# Direction of a grain boundary behind a two-facet groove: limits and scaling

## Geometry and vertex velocity

Consider a model of the solid–melt front in the directional casting of silicon. The solid lies below the melt, $x$ points to the right and $z$ points up. Where a grain boundary reaches the front, the front forms a groove. The premises are these:

1. The groove is bounded by two plane facets, one on each grain, and both facet normals lie in the $xz$ plane.
2. The left facet slopes down into the groove at the angle $a_1$ to the horizontal and the right facet at the angle $a_2$, with $0<a_1,a_2<\pi/2$.
3. Each facet keeps its orientation and advances into the melt along its normal, at the speed $v_1>0$ or $v_2>0$.
4. The grain boundary ends at the vertex of the groove and does not move once it is inside the solid.

By the last premise the boundary is the path of the vertex. Its tilt $\phi$ is measured from the vertical and counted positive to the right, so that $\phi>0$ means that the left grain widens. Angles in formulas are in radians.

The unit normals pointing into the melt are $\mathbf n_1=(\sin a_1,\cos a_1)$ and $\mathbf n_2=(-\sin a_2,\cos a_2)$. The vertex stays on both facets, so its velocity $\mathbf u$ obeys $\mathbf n_i\cdot\mathbf u=v_i$:

$$u_x\sin a_1+u_z\cos a_1=v_1,\qquad -u_x\sin a_2+u_z\cos a_2=v_2. \tag{1}$$

With $A=a_1+a_2$ the determinant of this system is $\sin A>0$, and the solution is

$$u_x=\frac{v_1\cos a_2-v_2\cos a_1}{\sin A},\qquad u_z=\frac{v_1\sin a_2+v_2\sin a_1}{\sin A}. \tag{2}$$

Since $u_z>0$, the ratio $u_x/u_z$ fixes the direction of the boundary:

$$\boxed{\tan\phi=\frac{v_1\cos a_2-v_2\cos a_1}{v_1\sin a_2+v_2\sin a_1}} \tag{3}$$

## Dimensionless form

The data are two angles and two speeds. No length and no time can be formed from them, and their one further dimensionless combination is $r=v_1/v_2$. Multiplying both speeds by a common factor therefore multiplies the vertex speed $u=|\mathbf u|$ by that factor and leaves $\phi$ unchanged. A constant ratio gives a straight boundary.

The three parameters separate when they are written as means and differences:

$$\sigma=\frac{a_1+a_2}{2},\quad \delta=\frac{a_1-a_2}{2},\quad \bar v=\frac{v_1+v_2}{2},\quad \varepsilon=\frac{v_1-v_2}{v_1+v_2}=\tanh\frac\lambda2,$$

where $\lambda=\ln r$. The bisector of the groove is tilted by $\delta$, and the opening angle on the melt side is $\Theta=\pi-A$. Put $\phi=\delta+\psi$. Equations (1) become $u\cos(\psi-\sigma)=v_1$ and $u\cos(\psi+\sigma)=v_2$. Their half sum and half difference are $u\cos\psi\cos\sigma=\bar v$ and $u\sin\psi\sin\sigma=\varepsilon\bar v$, whence

$$\phi=\delta+\arctan(\varepsilon\cot\sigma),\qquad u=\bar v\sqrt{\frac{1}{\cos^2\sigma}+\frac{\varepsilon^2}{\sin^2\sigma}}. \tag{4}$$

A change of $\delta$ at fixed $\sigma$ and $\varepsilon$ rotates the groove and the boundary together, so $\delta$ has no regimes of its own. The deviation $\psi$ from the bisector depends on the single combination $\varepsilon\cot\sigma$, and it vanishes for equal speeds.

## Regimes of the speed ratio

### One facet much slower than the other

Seen from the vertex, the left facet rises in the direction $\phi_-=a_1-\pi/2$ and the right facet in the direction $\phi_+=\pi/2-a_2$, with $\phi_+-\phi_-=\Theta$. Equations (2) combine into one complex equation,

$$u\,e^{i\phi}=u_z+iu_x=\frac{v_1e^{i\phi_+}+v_2e^{i\phi_-}}{\sin A}. \tag{5}$$

Both coefficients on the right are positive, so $\phi_-<\phi<\phi_+$: the boundary is laid down in a direction inside the opening of the groove.

For $r<1$, factor out the second term of (5). Because $e^{i\Theta}=-e^{-iA}$, the phase is $\phi=\phi_-+\operatorname{Im}\ln(1-re^{-iA})$, and the series of the logarithm gives

$$\phi=\phi_-+\sum_{k=1}^\infty\frac{r^k}{k}\sin kA=\phi_-+r\sin A+\frac{r^2}{2}\sin2A+\dots \tag{6}$$

For $r>1$, factoring out the first term gives in the same way

$$\phi=\phi_+-\sum_{k=1}^\infty\frac{\sin kA}{k\,r^k}=\phi_+-\frac{\sin A}{r}-\frac{\sin2A}{2r^2}-\dots \tag{7}$$

In either limit the boundary lies down on the plane of the slow facet, and the grain with the fast facet grows over its neighbour. The ratio of the second correction to the first is $r\cos A$ in (6) and $r^{-1}\cos A$ in (7). The modulus of (5) shows that the vertex speed is set by the fast facet: for small $r$ it is $u=(v_2/\sin A)\,[1-r\cos A+O(r^2)]$, and for large $r$ the same holds with $v_1$ and $1/r$ in place of $v_2$ and $r$.

### Nearly equal speeds

Inserting $\varepsilon=\lambda/2-\lambda^3/24+\dots$ into (4) and expanding the arctangent gives

$$\phi=\delta+\frac{\lambda\cot\sigma}{2}\left[1-\frac{\lambda^2}{12\sin^2\sigma}+O(\lambda^4)\right]. \tag{8}$$

The linear regime thus requires $|\lambda|\ll\sin\sigma$. Its edge can be located with the sensitivity of the tilt to a relative change of the speed ratio, which follows from (4):

$$S=\frac{\partial\phi}{\partial\lambda}=\frac{\sin\sigma\cos\sigma}{2\,[\sinh^2(\lambda/2)+\sin^2\sigma]}. \tag{9}$$

Since $S>0$, the tilt rises monotonically with $r$, and the area under $S(\lambda)$ is the full swing $\Theta$. The peak value $\tfrac12\cot\sigma$ lies at equal speeds. The sensitivity falls to half of it at $\lambda=\pm\lambda_h$, where

$$\lambda_h=2\operatorname{arsinh}(\sin\sigma). \tag{10}$$

We take these two points as the crossovers between the central regime (8) and the saturated regimes (6) and (7).

### The vertical boundary and the crossover of the slope

Two further ratios are contained in (3):

$$r_0=\frac{\cos a_1}{\cos a_2},\qquad r_s=\frac{\sin a_1}{\sin a_2}. \tag{11}$$

At $r=r_0$ the numerator vanishes and the boundary is vertical. The two facet planes then rise at the same vertical rate, $v_1/\cos a_1=v_2/\cos a_2$. At $r=r_s$ the two terms of the denominator are equal. Equation (3) can be written as the weighted mean

$$\tan\phi=\frac{\cot a_2-\eta\cot a_1}{1+\eta},\qquad \eta=\frac{r_s}{r}, \tag{12}$$

so at $r_s$ the slope $\tan\phi$ is halfway between its limits $-\cot a_1$ and $\cot a_2$. The angle $\phi$ is halfway between its own limits at $r=1$. For $a_1>a_2$ the three ratios are ordered as $r_0<1<r_s$.

The slope determines how quickly a grain is lost. Let the right grain have the width $W$, and let its far boundary be vertical. For a constant $r>r_0$ the two boundaries meet after a height $H=W\cot\phi$. Substituting $r=r_0(1+\Delta)$ into (3) gives

$$\frac HW=\frac{\sin A}{\Delta\,\cos a_1\cos a_2}+\tan a_2. \tag{13}$$

The height diverges as $1/\Delta$ near the vertical condition and decreases towards $W\tan a_2$ at large $r$.

## Regimes of the angles

### Flat groove

Let $\sigma\to0$ at fixed $\varepsilon\neq0$. Then $\delta\to0$ as well, because $|\delta|<\sigma$. Writing $\psi=(\pi/2)\operatorname{sgn}\varepsilon-\arctan(\tan\sigma/\varepsilon)$ and expanding gives

$$\psi=\frac\pi2\operatorname{sgn}\varepsilon-\frac{\sigma}{\varepsilon}+\frac{1-\varepsilon^2}{3\varepsilon^3}\,\sigma^3+\dots,\qquad u=\frac{\bar v|\varepsilon|}{\sigma}\left[1+\left(\frac16+\frac{1}{2\varepsilon^2}\right)\sigma^2+\dots\right]. \tag{14}$$

The vertex runs almost horizontally, at the leading speed $|v_1-v_2|/A$. Taking $\varepsilon\to0$ first gives $\psi=0$ instead, so the two limits do not commute. The crossover lies at $|\varepsilon|=\tan\sigma$, where $|\psi|=\pi/4$ and the two terms under the root in (4) are equal. Since $|\varepsilon|<1$, this crossover can be reached when $\sigma<\pi/4$.

For small $\sigma$ and $\lambda$, the sensitivity (9) reduces to the Lorentzian $S\simeq A/(\lambda^2+A^2)$, with $\lambda_h\simeq A$. A relative speed difference of the order of $A$ therefore turns the boundary of a flat groove through an angle of order unity.

### Narrow groove

For $\Theta\to0$ both facets approach the vertical. With $\cot\sigma=\tan(\Theta/2)$, equation (4) gives

$$\psi=\frac{\varepsilon\Theta}{2}+\frac{\varepsilon(1-\varepsilon^2)}{24}\,\Theta^3+\dots,\qquad u=\frac{2\bar v}{\Theta}\left[1+\frac{1+3\varepsilon^2}{24}\,\Theta^2+\dots\right]. \tag{15}$$

These coefficients stay bounded over the whole range of $\varepsilon$. To leading order $\phi-\phi_-=\Theta v_1/(v_1+v_2)$, so the boundary divides the opening in the ratio of the two speeds. The vertex speed diverges as $1/\Theta$, the peak sensitivity falls as $\Theta/4$, and $\lambda_h$ tends to $2\operatorname{arsinh}1$, which is 1.76.

### One facet nearly horizontal or nearly vertical

For $a_2\to0$ at fixed $a_1$ and $r$, expansion of (3) gives

$$\tan\phi=\frac{r-\cos a_1}{\sin a_1}\left(1-\frac{r\,a_2}{\sin a_1}\right)+O(a_2^2). \tag{16}$$

To first order the relative correction is $-r/r_s$. A shallow facet thus acts as a horizontal one for $r\ll r_s$, while for $r\gg r_s$ its small inclination caps the slope at $\cot a_2$.

For a steep left facet put $\gamma=\pi/2-a_1\to0$. Then

$$\tan\phi=\frac{r\cos a_2-\gamma}{1+r\sin a_2}+O(\gamma^2). \tag{17}$$

To first order the relative correction is $-r_0/r$. A steep facet acts as a vertical one for $r\gg r_0$, while for $r<r_0$ its departure from the vertical reverses the sign of the tilt. The two ratios (11) are therefore also the crossovers of the two single-angle limits.

## A groove with one steep and one shallow facet

Take the left facet at 70° and the right facet at 20°. The mirror-image groove follows from $r\to1/r$ and $\phi\to-\phi$. Here $A=\Theta=\pi/2$ and $\sigma=\pi/4$, so the facets are perpendicular and the crossover $|\varepsilon|=\tan\sigma$ sits at the end of the range of $\varepsilon$. Equation (5) reduces to

$$\phi=\arctan r-a_2,\qquad u=\sqrt{v_1^2+v_2^2}. \tag{18}$$

The tilt is confined between -20° and 70°. Equal speeds give 25°, so that the grain carrying the steep facet widens. A vertical boundary needs the steep facet to be the slower one, with $r_0$ = 0.364. The slope is halfway between its limits at $r_s$ = 2.75, where the tilt is 50.0°.

The peak sensitivity is $1/2$, and $\lambda_h$ = 1.32. The central regime therefore extends from $r$ = 0.268 to $r$ = 3.73, over which the tilt goes from -5.0° to 55.0°.

Because $\sin kA=0$ for even $k$, the quadratic terms of (6) and (7) vanish. The three expansions become

$$\phi=\phi_-+r-\frac{r^3}{3}+\dots,\qquad \phi=\delta+\frac\lambda2-\frac{\lambda^3}{12}+\dots,\qquad \phi=\phi_+-\frac1r+\frac{1}{3r^3}-\dots$$

The table compares each of them, cut off before the cubic term, with equation (3).

| $r$ | $\phi$ from (3), degrees | First-order form | Its value, degrees | $u/\bar v$ |
|---|---|---|---|---|
| 0.1 | -14.3 | $\phi_-+r$ | -14.3 | 1.83 |
| 0.3 | -3.3 | $\phi_-+r$ | -2.8 | 1.61 |
| 0.7 | 15.0 | $\delta+\lambda/2$ | 14.8 | 1.44 |
| 1.5 | 36.3 | $\delta+\lambda/2$ | 36.6 | 1.44 |
| 3 | 51.6 | $\phi_+-1/r$ | 50.9 | 1.58 |
| 10 | 64.3 | $\phi_+-1/r$ | 64.3 | 1.83 |

On $0<r<1$ the error of the small-ratio form has the magnitude $r-\arctan r$, which increases with $r$. That of the central form has the magnitude $\arctan r-\pi/4-\tfrac12\ln r$, whose derivative $-(1-r)^2/[2r(1+r^2)]$ is negative. The two are equal at $r$ = 0.472. Since $\psi$ is odd in $\lambda$, the corresponding point on the other side is $r$ = 2.12. Changing form at these two ratios covers all $r$ with a largest error of 1.8°.

How closely do the three first-order forms follow the tilt over its whole swing? The plot compares equation (3), for $a_1$ = 70° and $a_2$ = 20°, with $\phi_-+r$ below $r$ = 0.472, $\phi_+-1/r$ above $r$ = 2.12 and $\delta+\lambda/2$ in between. The exact tilt rises monotonically between the facet directions $\phi_-$ = -20° and $\phi_+$ = 70°, and the approximation departs from it most at the two changes of form, where it jumps from above the exact curve to below it.

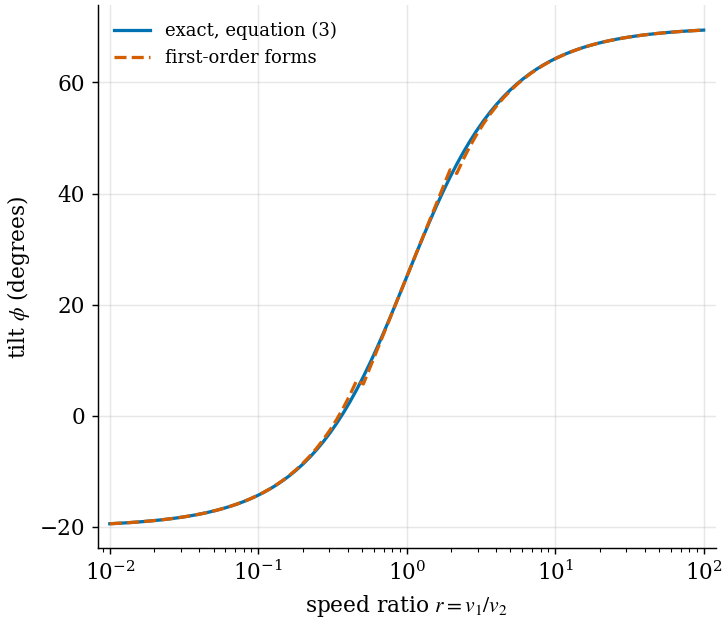

For a right grain of width 5 mm, equation (13) gives $H$ = 10.7 mm at equal speeds and a lower bound of 1.82 mm at large $r$. Close to the vertical condition, at $\Delta$ = 0.1, the height is 157 mm.

## The growth speed as the control parameter

### Kinetic model and its dimensionless group

To connect $r$ with the conditions of casting, we add three premises. The temperature field is imposed, with a uniform vertical gradient $G>0$ and isotherms that rise at the speed $V$. The melting temperature is a constant, and outside the groove the front lies on the melting isotherm. Each facet speed is a function of the undercooling at the coldest point of the facet, which is the vertex. For a groove of depth $h$ this undercooling is $\theta=Gh$, and

$$\frac{dh}{dt}=V-u_z. \tag{19}$$

If both speeds are proportional to the same function of $\theta$, then $r$ is a constant and the tilt depends on neither $V$ nor $G$. To obtain a tilt that varies, assume the different laws

$$v_1=\kappa_1\theta,\qquad v_2=\kappa_2\theta^2. \tag{20}$$

The four quantities $V$, $G$, $\kappa_1$ and $\kappa_2$ involve three independent dimensions: length, time and temperature. They define three scales and one dimensionless group,

$$\theta_*=\frac{\kappa_1}{\kappa_2},\qquad v_*=\frac{\kappa_1^2}{\kappa_2},\qquad h_*=\frac{\theta_*}{G},\qquad P=\frac{V}{v_*}.$$

The gradient is absent from $P$. The steady tilt is therefore independent of $G$, while every length and time of the groove scales as $1/G$ at fixed $V$.

Under (20) the speed ratio is $r=\theta_*/\theta$, so that $v_1=v_*/r$ and $v_2=v_*/r^2$. The steady state of (19) has $u_z=V$, and (2) turns this condition into

$$P=\frac{r\sin a_2+\sin a_1}{r^2\sin A}. \tag{21}$$

In terms of the variable $\eta=r_s/r$ of (12) it reads

$$\eta+\eta^2=p,\qquad p=\frac{P}{P_c},\qquad P_c=\frac{\sin^2a_2}{\sin a_1\sin A}.$$

The positive root and the steady depth are

$$\eta=\frac{\sqrt{1+4p}-1}{2},\qquad h=\frac{h_*\eta}{r_s}. \tag{22}$$

### Slow and fast growth

For $p\ll1$ the root is $\eta=p-p^2+\dots$. The ratio $r$ is then large, and substitution of $1/r=\eta/r_s$ into (7) gives

$$\phi=\phi_+-\frac{\sin^2A}{\sin a_2}\,P+\frac{\sin^3A\,(\sin a_1-\sin a_2\cos A)}{\sin^3a_2}\,P^2+O(P^3). \tag{23}$$

For $p\gg1$ the root is $\eta=\sqrt p-\tfrac12+O(p^{-1/2})$. The ratio is then small, and (6) gives

$$\phi=\phi_-+\sqrt{\frac{\sin a_1\sin A}{P}}+\frac{\tfrac12\sin a_2+\sin a_1\cos A}{P}+O(P^{-3/2}). \tag{24}$$

Raising the growth speed thus sweeps the boundary monotonically from the direction of the right facet to that of the left facet. It leaves the first limit linearly in $V$ and approaches the second as $V^{-1/2}$.

The asymptotes $\eta=p$ and $\eta=\sqrt p$ cross at $P=P_c$. A shallow right facet lowers this crossover through the factor $\sin^2a_2$, because the speed $v_1$ enters $u_z$ with the weight $\sin a_2$. Equation (21) also places the three characteristic ratios on the axis of growth speed. The slope is halfway between its limits at $P=2P_c$, the boundary bisects the groove at $P=\cos\delta/\cos\sigma$, and it is vertical at $P=\cos a_2/\cos^2a_1$.

### Depth and relaxation

Under (20), $u_z$ increases with $h$ from zero without bound. By (19) the depth therefore approaches its steady value from either side. A small deviation decays as $e^{-t/\tau}$ with $1/\tau=du_z/dh$, and differentiating (2) gives

$$\tau=\frac{\tau_0}{1+2\eta}=\frac{\tau_0}{\sqrt{1+4p}},\qquad \tau_0=\frac{\sin A}{\kappa_1G\sin a_2}. \tag{25}$$

Since $r=h_*/h$, a small deviation of the tilt decays with the same time constant. In slow growth $\tau\simeq\tau_0(1-2p)$ and $h\simeq V\tau_0(1-p)$. In fast growth

$$\tau\simeq\frac{\tau_0}{2\sqrt p}\left(1-\frac{1}{8p}\right),\qquad h\simeq\frac1G\sqrt{\frac{V\sin A}{\kappa_2\sin a_1}}\left(1-\frac{1}{2\sqrt p}\right).$$

The height of crystal grown during one relaxation time is

$$\ell=V\tau=h\,\frac{1+\eta}{1+2\eta}. \tag{26}$$

It tends to $h$ in slow growth and to $h/2$ in fast growth. After a small change of $V$ the boundary thus bends into its new direction over a height between one half and one groove depth.

### Numbers for the model

For the steep and shallow facets above, assume $\kappa_1$ = 20 µm/(s K) and $\kappa_2$ = 40 µm/(s K²), and take $G$ = 10 K/cm. The values that follow belong to this model and its assumed kinetic laws. The scales are $\theta_*$ = 0.500 K, $v_*$ = 10 µm/s, $h_*$ = 0.500 mm and $\tau_0$ = 146 s, and $P_c$ = 0.124. Equations (12), (22), (25) and (26) give the table.

| $V$, µm/s | $r$ | $\phi$, degrees | $h$, mm | $\tau$, s | $\ell/h$ |
|---|---|---|---|---|---|
| 0.1 | 36.8 | 68.4 | 0.0136 | 127 | 0.935 |
| 1 | 5.22 | 59.2 | 0.0958 | 71.2 | 0.744 |
| 5 | 1.75 | 40.3 | 0.285 | 35.4 | 0.621 |
| 50 | 0.469 | 5.1 | 1.07 | 11.5 | 0.539 |
| 500 | 0.141 | -12.0 | 3.56 | 3.65 | 0.512 |

For the first row the slow-growth expansion (23) gives 68.46°, against 68.44° from the closed form. For the last row the fast-growth expansion (24) gives -11.95°, against -12.00°.

The crossover between the two regimes lies at $V$ = 1.24 µm/s. The boundary bisects the groove at 12.8 µm/s and stands vertical at 80.3 µm/s, which is 64.5 times the crossover speed. Below this last speed the grain with the steep facet widens, and above it the grain with the shallow facet does.